# Near-degeneracy correction to the $p^n$ interval ratios

## 1. Premises

A *term* $^{2S+1}L$ is the set of states of an electron configuration that share total spin $S$ and total orbital angular momentum $L$. We calculate the term spacings of $2s^22p^n$, first for this configuration alone and then with $2p^{n+2}$ mixed in. The results hold under four premises.

1. The atom is isolated and its Hamiltonian is nonrelativistic, without spin–orbit coupling. It conserves $L$, $S$ and parity.
2. The $1s^2$ core is frozen. Kinetic energy, nuclear attraction and interaction with the core are collected in the one-electron energies $\varepsilon_s$ and $\varepsilon_p$.
3. The $n+2$ valence electrons are confined to the real orthonormal orbitals $2s$, $2p_x$, $2p_y$, $2p_z$, written $s,x,y,z$. Their radial functions are the same in every configuration.
4. Before mixing, each term of $p^{n+2}$ lies above the like term of $s^2p^n$.

Premise 3 allows the configurations $s^2p^n$, $sp^{n+1}$ and $p^{n+2}$. Each $p$ electron contributes a factor $-1$ to the parity, so $sp^{n+1}$ does not couple to the other two. Those two would have equal energies for noninteracting electrons in a pure Coulomb field, which is the meaning of *near-degeneracy* here.

Counting Slater determinants by their projections $M_L$ and $M_S$ gives the terms:

- $p^0$ and $p^6$ contain $^1S$.
- $p^2$ and $p^4$ contain $^3P$, $^1D$ and $^1S$.
- $p^3$ contains $^4S$, $^2D$ and $^2P$.
- $p^5$ contains $^2P$.

No term occurs twice in one configuration. By premise 1, the problem therefore splits into blocks of size at most $2\times2$, and one state per term suffices.

## 2. Coulomb integrals

For real orbitals $a,b,c,d$, define

$$(ab|cd)=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{a(\mathbf r_1)b(\mathbf r_1)\,c(\mathbf r_2)d(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

Let $\mathbf t$ be the unit vector along $\mathbf r$, and let $i,j,l,m$ run over $x,y,z$. The $s$ orbital is $u_s(r)/(r\sqrt{4\pi})$ and the $p$ orbitals are $\sqrt3\,t_i\,u_p(r)/(r\sqrt{4\pi})$, with $\int u^2dr=1$. The multipole expansion reads

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\mathbf t_1\cdot\mathbf t_2),$$

where $r_<$ and $r_>$ are the smaller and larger radius and $P_k$ is a Legendre polynomial. The radial parts are the Slater integrals

$$F^k_{ab}=I_k[u_a^2,u_b^2],\qquad G^1=I_1[u_su_p,u_su_p],$$

$$I_k[f,g]=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty f(r_1)\frac{r_<^k}{r_>^{k+1}}g(r_2)\,dr_1\,dr_2 .$$

The angular parts follow from two averages over the sphere:

$$\langle t_it_j\rangle=\frac{\delta_{ij}}3,\qquad \langle t_it_jt_lt_m\rangle=\frac{\delta_{ij}\delta_{lm}+\delta_{il}\delta_{jm}+\delta_{im}\delta_{jl}}{15}.$$

The density $s^2$ is spherical and selects $k=0$, so $(ss|ss)=F^0_{ss}$ and $(ss|ij)=F^0_{sp}\delta_{ij}$. A product of $s$ and $p$ selects $k=1$:

$$(si|sj)=3G^1\sum_l\langle t_it_l\rangle\langle t_jt_l\rangle=\kappa\,\delta_{ij},\qquad \kappa=\frac{G^1}{3}. \tag{1}$$

A product of two $p$ orbitals selects $k=0$ and $k=2$. Inserting $P_2=[3(\mathbf t_1\cdot\mathbf t_2)^2-1]/2$ and averaging over both directions gives

$$(ij|lm)=J\delta_{ij}\delta_{lm}+X(\delta_{il}\delta_{jm}+\delta_{im}\delta_{jl}), \tag{2}$$

$$J=F^0_{pp}-\frac{2}{25}F^2_{pp},\qquad X=\frac{3}{25}F^2_{pp}.$$

Both $\kappa=(sx|sx)$ and $X=(xy|xy)$ have the form of an electrostatic self-energy, so both are positive.

## 3. Terms without mixing

Write a determinant as a product of anticommuting creation operators, such as $x_\uparrow^\dagger y_\uparrow^\dagger$, acting on the empty valence shell. The operator $A_a^\dagger=a_\uparrow^\dagger a_\downarrow^\dagger$ fills orbital $a$ with a pair. It contains two fermion operators, so it commutes with every creation operator. By the Pauli principle it gives zero if $a$ is already occupied. Define

$$B^\dagger=A_x^\dagger+A_y^\dagger+A_z^\dagger,\qquad Q^\dagger=A_x^\dagger A_y^\dagger+A_y^\dagger A_z^\dagger+A_z^\dagger A_x^\dagger=\tfrac12(B^\dagger)^2,$$

$$T^\dagger=x_\uparrow^\dagger y_\uparrow^\dagger,\qquad D^\dagger=\frac{x_\uparrow^\dagger y_\downarrow^\dagger-x_\downarrow^\dagger y_\uparrow^\dagger}{\sqrt2}.$$

The Slater–Condon rules for orthonormal orbitals, applied to Eq. (2), give these contributions to the repulsion among the $p$ electrons:

- Two electrons in different orbitals contribute $J$, or $J-X$ if their spins are parallel.
- A filled orbital contributes $J+2X$. It adds $2J-X$ for each electron in another $p$ orbital.
- Moving a pair to an empty $p$ orbital has the off-diagonal element $X$.
- Swapping the opposite spins in the two determinants of $D^\dagger$ has the off-diagonal element $-X$.

Adding them gives the repulsion energy $U_n$ of each term. Where a state contains several determinants, the bracket is the diagonal part.

| Configuration | Term | State | $U_n$ |
|---|---|---|---|
| $p^2$ | $^3P$ | $T^\dagger$ | $J-X$ |
| $p^2$ | $^1D$ | $D^\dagger$ | $(J)+X$ |
| $p^2$ | $^1S$ | $B^\dagger/\sqrt3$ | $(J+2X)+2X$ |
| $p^3$ | $^4S$ | $x_\uparrow^\dagger y_\uparrow^\dagger z_\uparrow^\dagger$ | $3J-3X$ |
| $p^3$ | $^2D$ | $(A_x^\dagger-A_y^\dagger)z_\uparrow^\dagger/\sqrt2$ | $(3J+X)-X$ |
| $p^3$ | $^2P$ | $(A_x^\dagger+A_y^\dagger)z_\uparrow^\dagger/\sqrt2$ | $(3J+X)+X$ |
| $p^4$ | $^3P$ | $A_z^\dagger T^\dagger$ | $6J-X$ |
| $p^4$ | $^1D$ | $A_z^\dagger D^\dagger$ | $(6J)+X$ |
| $p^4$ | $^1S$ | $Q^\dagger/\sqrt3$ | $(6J+2X)+2X$ |
| $p^5$ | $^2P$ | $A_x^\dagger A_y^\dagger z_\uparrow^\dagger$ | $10J$ |
| $p^6$ | $^1S$ | $A_x^\dagger A_y^\dagger A_z^\dagger$ | $15J$ |

The labels follow from symmetry. Maximum spin identifies $^3P$ and $^4S$. The states containing $D^\dagger$ or $A_x^\dagger-A_y^\dagger$ change sign under a quarter turn about $z$, which requires $M_L=\pm2$ and hence a $D$ term. The operator $B^\dagger$ is a spin singlet and transforms like $x^2+y^2+z^2$, so it leaves $L$ and $S$ unchanged. Thus $B^\dagger$ and $Q^\dagger$ create $^1S$ states, and $B^\dagger z_\uparrow^\dagger$ creates a $^2P$ state.

Each $p$ electron repels both $s$ electrons and has exchange with the one of parallel spin. The unmixed energies, measured from the core energy, are therefore

$$E(s^2p^n)=2\varepsilon_s+n\varepsilon_p+F^0_{ss}+n(2F^0_{sp}-\kappa)+U_n,$$

$$E(p^{n+2})=(n+2)\varepsilon_p+U_{n+2}. \tag{3}$$

Within one configuration, everything except $U$ cancels from the spacings. Define the interval ratio $R_n$ as the upper spacing divided by the lower:

$$R_{2},\,R_4=\frac{E(^1S)-E(^1D)}{E(^1D)-E(^3P)},\qquad R_3=\frac{E(^2P)-E(^2D)}{E(^2D)-E(^4S)}.$$

The table gives the unmixed values, which are independent of the radial functions:

$$R_2^{(0)}=R_4^{(0)}=\frac{3X}{2X}=\frac32,\qquad R_3^{(0)}=\frac{2X}{3X}=\frac23 .$$

## 4. The pair excitation

The two configurations differ by two electrons, so one-electron operators do not connect them. The repulsion operator is

$$\frac12\sum_{abcd}\sum_{\sigma\tau}(ab|cd)\,a_\sigma^\dagger c_\tau^\dagger d_\tau b_\sigma ,$$

with spin labels $\sigma,\tau$. To turn $s^2$ into $p^2$, set $b=d=s$, $a=i$ and $c=j$. Equation (1) forces $i=j$, and the Pauli principle forces opposite spins. The two spin orders contribute equally and cancel the factor $1/2$, leaving

$$V=\kappa\sum_i i_\uparrow^\dagger i_\downarrow^\dagger s_\downarrow s_\uparrow=\kappa B^\dagger A_s .$$

Let $\Phi$ be a normalized state of $p^n$. Then $V$ turns $A_s^\dagger\Phi$ into $\kappa B^\dagger\Phi$, a state of $p^{n+2}$ with the same $L$ and $S$. Choosing the phase of this partner to make the coupling element $v$ nonnegative, we have

$$v=\kappa\,\lVert B^\dagger\Phi\rVert . \tag{4}$$

The norm follows by adding a pair to each empty orbital in turn.

**For $n=0$,** three orthogonal determinants result, so $v=\sqrt3\,\kappa$.

**For $n=2$,** the $^3P$ and $^1D$ states occupy $x$ and $y$. The pair must enter $z$, so $v=\kappa$ for both. For $^1S$, $B^\dagger B^\dagger/\sqrt3=2Q^\dagger/\sqrt3$, so $v=2\kappa$.

**For $n=3$,** the $^4S$ state has no empty orbital, so $v=0$. For the doublets,

$$B^\dagger\,\frac{A_x^\dagger\pm A_y^\dagger}{\sqrt2}\,z_\uparrow^\dagger=\frac{1\pm1}{\sqrt2}\,A_x^\dagger A_y^\dagger z_\uparrow^\dagger .$$

The two paths cancel for $^2D$, giving $v=0$. They add for $^2P$, giving $v=\sqrt2\,\kappa$.

**For $n=4$,** the $^3P$ and $^1D$ states have no empty orbital, so $v=0$. The three determinants of $^1S$ all lead to the closed shell, so $v=3\kappa/\sqrt3=\sqrt3\,\kappa$.

## 5. Level shifts

By Eq. (3), the gap between a term and its partner is

$$\Delta_n=2(\varepsilon_p-\varepsilon_s)-F^0_{ss}-n(2F^0_{sp}-\kappa)+U_{n+2}-U_n . \tag{5}$$

For $n=2$, the table gives $U_4-U_2=5J$ for all three terms, so they share one gap. For the coupled terms of $n=3$ and $n=4$, it gives $U_5-U_3=7J-2X$ and $U_6-U_4=9J-4X$.

Measured from the unmixed $s^2p^n$ term, each block is

$$H=\begin{pmatrix}0&v\\v&\Delta\end{pmatrix},\qquad \Delta>0,$$

where the sign of $\Delta$ is premise 4. Write the lower eigenvalue as $-\delta$. The secular equation is $\delta(\Delta+\delta)=v^2$, and its nonnegative root is

$$\delta(v,\Delta)=\sqrt{\frac{\Delta^2}{4}+v^2}-\frac\Delta2 . \tag{6}$$

At fixed gap, this downward shift grows with $v$.

The first row of the eigenvalue equation gives the amplitude ratio $c_2/c_1=-\delta/v$ for $v>0$. Combined with the secular equation, this gives the weight of $p^{n+2}$ in the lower state:

$$w=\frac{\delta^2}{v^2+\delta^2}=\frac{\delta}{\Delta+2\delta}. \tag{7}$$

## 6. Corrected ratios

For $n=2$, the $^3P$ and $^1D$ terms move down equally, and $^1S$ moves down further. For $n=3$ and $n=4$, the two lower terms stay in place and the top term moves down. In each case the lower spacing is unchanged and the upper spacing is reduced:

$$\boxed{\begin{aligned}
R_2&=\frac32-\frac{\delta(2\kappa,\Delta_2)-\delta(\kappa,\Delta_2)}{2X},\\
R_3&=\frac23-\frac{\delta(\sqrt2\,\kappa,\Delta_3)}{3X},\\
R_4&=\frac32-\frac{\delta(\sqrt3\,\kappa,\Delta_4)}{2X}.
\end{aligned}} \tag{8}$$

All three ratios lie below their unmixed values.

For $v\ll\Delta$, Eq. (6) has the leading term $\delta\approx v^2/\Delta$. The three numerators then become $3\kappa^2/\Delta_2$, $2\kappa^2/\Delta_3$ and $3\kappa^2/\Delta_4$, and Eq. (8) takes one common form:

$$R_n\approx R_n^{(0)}\left(1-\frac{\kappa^2}{X\Delta_n}\right). \tag{9}$$

## 7. Illustration: nitrogen $2s^22p^3$ with $2p^5$

Take a nitrogen atom in a nitridation plasma, modeled as isolated. Assume hydrogen-like radial functions with an assumed effective charge $\zeta$ = 3.5, and an assumed one-electron separation $\varepsilon_p-\varepsilon_s$ = 7 eV. All numbers below belong to this model.

With the Bohr radius $a_0$ and $\rho=\zeta r/a_0$,

$$u_s=\sqrt{\frac{\zeta}{8a_0}}\,\rho(2-\rho)e^{-\rho/2},\qquad u_p=\sqrt{\frac{\zeta}{24a_0}}\,\rho^2e^{-\rho/2}.$$

Splitting each Slater integral at $r_1=r_2$ reduces it to integrals of polynomials times exponentials. Each result is a multiple of $\zeta E_h$, where $E_h=e^2/(4\pi\varepsilon_0a_0)$ is the Hartree energy.

| Integral | In units of $\zeta E_h$ | In eV |
|---|---|---|
| $F^0_{ss}$ | 0.1504 | 14.32 |
| $F^0_{sp}$ | 0.1621 | 15.44 |
| $F^0_{pp}$ | 0.1816 | 17.30 |
| $F^2_{pp}$ | 0.08789 | 8.371 |
| $G^1$ | 0.08789 | 8.371 |

Equations (1) and (2) give $\kappa$ = 2.790 eV, $J$ = 16.63 eV and $X$ = 1.004 eV. Equation (5) gives $\Delta_3$ = 29.8 eV, which is positive as premise 4 requires.

The $^2P$ coupling is $\sqrt2\,\kappa$ = 3.95 eV. By Eq. (6), it lowers that term by $\delta$ = 0.513 eV.

| Quantity | Without mixing | With $2p^5$ |
|---|---|---|
| $E(^2D)-E(^4S)$ in eV | 3.01 | 3.01 |
| $E(^2P)-E(^2D)$ in eV | 2.01 | 1.50 |
| $R_3$ | 0.667 | 0.496 |

The leading-order formula (9) gives $R_3\approx$ 0.493.

The full ratio of Eq. (8) and its leading-order form (9) are compared in the figure as functions of the gap $\Delta_3$, with $\kappa$ = 2.790 eV and $X$ = 1.004 eV held fixed. The leading order overestimates the reduction, visibly so where the gap is only a few times the coupling of 3.95 eV. At the model's gap of 29.8 eV the two curves nearly coincide, yet both lie well below the unmixed value $2/3$, which they approach only as $1/\Delta_3$.

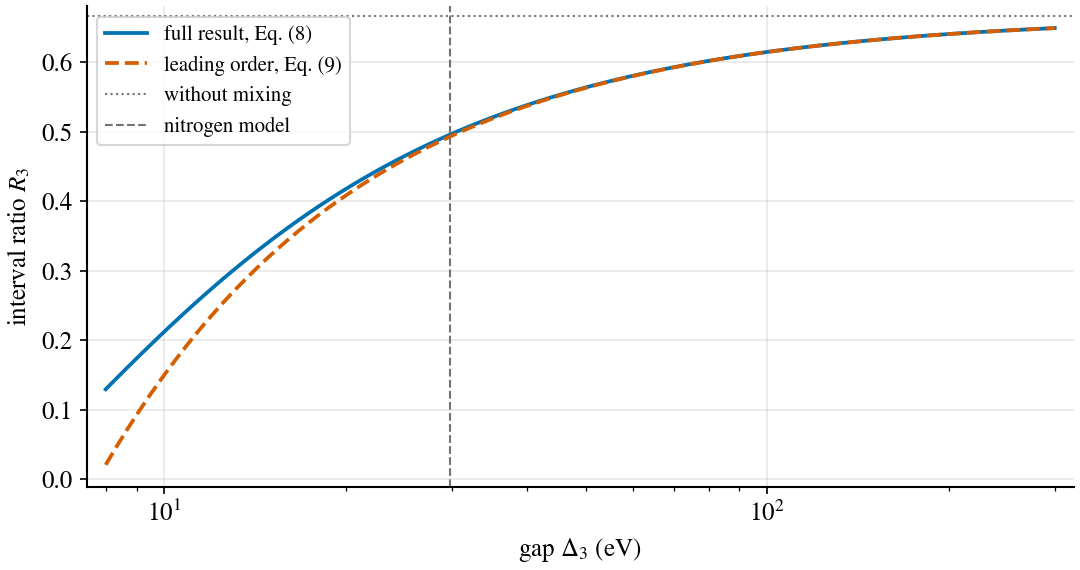

By Eq. (7), the $2p^5$ configuration makes up 1.7% of the lower $^2P$ state, while the ratio drops by 26%. The drop is the larger fraction because it equals $\delta/(2X)$, which compares the shift with the term spacing, whereas the weight $\delta/(\Delta_3+2\delta)$ compares it with the larger separation of the two mixed $^2P$ levels.